## Critical-field stress coefficients from the length of a single crystal

### Problem

A model tetragonal single crystal of a type-I superconductor is cut as a long rectangular rod. Its edges lie along $a$, $b$ and $c$, and the field $H$ is parallel to the long edge $c$. At one fixed temperature below the zero-field transition, a dilatometer records the relative length along $a$ and along $c$. For each axis the readings count from an arbitrary reference length. The values are made for this exercise and rounded as data are.

| State | Reading along $a$ (nm/m) | Reading along $c$ (nm/m) |
|---|---|---|
| $r_0$: superconducting, $H=0$ | 3.1 | −1.8 |
| $r_1$: superconducting, at $H_c$ | −5.5 | −14.7 |
| $r_2$: normal, at $H_c$ | −77.1 | 23.5 |

Each reading has an independent standard uncertainty $\sigma$ = 0.3 nm/m, rounding included. The critical field is $B_c=\mu_0H_c$ = 60.0 mT, with an independent standard uncertainty $\sigma_B$ = 0.3 mT.

Infer how $B_c$ responds to uniaxial and to hydrostatic pressure, and find the compressibilities of the superconducting state.

### Model

Premises: the superconductor excludes the field from its whole volume, the demagnetizing field is zero, the normal state has no magnetization, and the transition is reversible. Strains are kept to first order.

Let $F_i$ be a compressive load spread evenly over the two faces normal to axis $i$, each of area $A_i=V/L_i$. With total magnetic moment $m$, the Gibbs energy obeys

$$dG=-S\,dT+\sum_i L_i\,dF_i-\mu_0 m\,dH .$$

In the superconductor $m=-V_sH$, so $\partial G_s/\partial H=\mu_0V_sH$. In the normal state $m=0$, so $G_n$ does not depend on $H$.

**Jump at the critical field.** On the critical curve $G_n(F)=G_s(F,H_c(F))$. Differentiating along this curve at fixed $T$ gives

$$L_{i,n}-L_{i,s}(H_c)=\mu_0V_sH_c\frac{\partial H_c}{\partial F_i}.$$

**Magnetostriction below the critical field.** Equality of the mixed derivatives of $G_s$ gives $\partial L_{i,s}/\partial H=\mu_0H\,\partial V_s/\partial F_i$. If the elastic response does not depend on field, integration from zero gives

$$L_{i,s}(H_c)-L_{i,s}(0)=\frac{\mu_0H_c^2}{2}\frac{\partial V_s}{\partial F_i}.$$

Let $p_i$ be the uniaxial pressure, with $dp_i=dF_i/A_i$ at zero load, and define

$$g_i=\frac{\partial B_c}{\partial p_i},\qquad \kappa_i=-\frac1V\frac{\partial V_s}{\partial p_i}.$$

Because the elastic compliance matrix is symmetric, $\kappa_i$ is also the linear compressibility along $i$ under hydrostatic pressure. Dividing both length changes by $L_i$ and using $L_iA_i=V$ yields

$$r_1-r_0=-\frac{\kappa_iB_c^2}{2\mu_0},\qquad r_2-r_1=\frac{B_c\,g_i}{\mu_0}.$$

The first is compression by the magnetic pressure $B_c^2/2\mu_0$, here 1430 Pa.

### Inversion

$$\kappa_i=-\frac{2\mu_0(r_1-r_0)}{B_c^2},\qquad g_i=\frac{\mu_0(r_2-r_1)}{B_c}.$$

Tetragonal symmetry makes the $b$ coefficients equal to the $a$ coefficients. Hydrostatic pressure $P$ acts on all three axes, so

$$\Gamma=\frac{dB_c}{dP}=2g_a+g_c,\qquad K=-\frac1V\frac{\partial V_s}{\partial P}=2\kappa_a+\kappa_c .$$

### Errors

To first order in the errors,

$$\delta\kappa_i=-\frac{2\mu_0}{B_c^2}(\delta r_1-\delta r_0)-2\kappa_i\frac{\delta B_c}{B_c},$$

$$\delta g_i=\frac{\mu_0}{B_c}(\delta r_2-\delta r_1)-g_i\frac{\delta B_c}{B_c}.$$

Squaring and averaging over independent errors gives

$$\sigma^2(\kappa_i)=\frac{8\mu_0^2\sigma^2}{B_c^4}+\frac{4\kappa_i^2\sigma_B^2}{B_c^2},\qquad
\sigma^2(g_i)=\frac{2\mu_0^2\sigma^2}{B_c^2}+\frac{g_i^2\sigma_B^2}{B_c^2}.$$

The shared reading $r_1$ and the shared field correlate the two parameters:

$$\operatorname{cov}(\kappa_i,g_i)=\frac{2\mu_0^2\sigma^2}{B_c^3}+\frac{2\kappa_ig_i\sigma_B^2}{B_c^2}.$$

The correlation coefficients are 0.25 for $a$ and 0.56 for $c$.

In the hydrostatic sums, the $a$ readings enter twice with the same error. Their variance therefore has weight $2^2$, and the total weight is $4+1=5$:

$$\sigma^2(K)=\frac{40\mu_0^2\sigma^2}{B_c^4}+\frac{4K^2\sigma_B^2}{B_c^2},\qquad
\sigma^2(\Gamma)=\frac{10\mu_0^2\sigma^2}{B_c^2}+\frac{\Gamma^2\sigma_B^2}{B_c^2}.$$

### Result

| Pressure | Field coefficient (mT/GPa) | Compressibility (1/GPa) |
|---|---|---|
| along $a$ | $g_a$ = -1.500 ± 0.012 | $\kappa_a$ = 0.00600 ± 0.00030 |
| along $c$ | $g_c$ = 0.800 ± 0.010 | $\kappa_c$ = 0.00901 ± 0.00031 |
| hydrostatic | $\Gamma$ = -2.199 ± 0.023 | $K$ = 0.02101 ± 0.00069 |

Pressure along $a$ lowers the critical field and pressure along $c$ raises it. Both coefficients exceed ten times their standard uncertainties in magnitude.

Summing the strains over the three axes gives the volume changes:

$$\frac{V_n-V_s(H_c)}{V}=\frac{B_c\Gamma}{\mu_0},\qquad
\frac{V_n-V_s(0)}{V}=\frac{B_c\Gamma}{\mu_0}-\frac{KB_c^2}{2\mu_0}.$$

In parts per billion they are −105 and −135. If the second change were inserted in the first formula, the inferred coefficient would be $\Gamma-KB_c/2$ = −2.83 mT/GPa. This shift is more than ten times the standard uncertainty of $\Gamma$, so the reading $r_1$ is needed to separate the stress dependence of $B_c$ from magnetic compression.

The reading $r_1$ separates the magnetostriction below the critical field from the jump at $H_c$; the plot shows both parts of the length change along $a$ and $c$, at fixed temperature and with $B_c$ = 60.0 mT. Below $H_c$ both lengths shrink as $H^2$, while at $H_c$ the crystal contracts along $a$ and expands along $c$. The curves pass through the readings by construction, since $\kappa_i$ and $g_i$ were inferred from them.

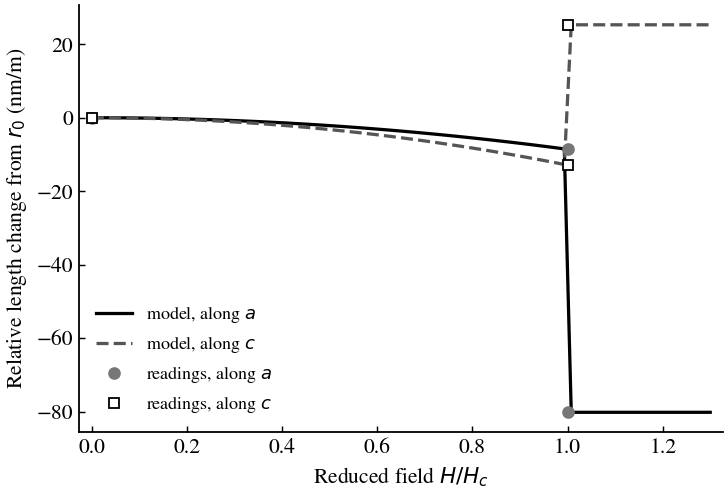

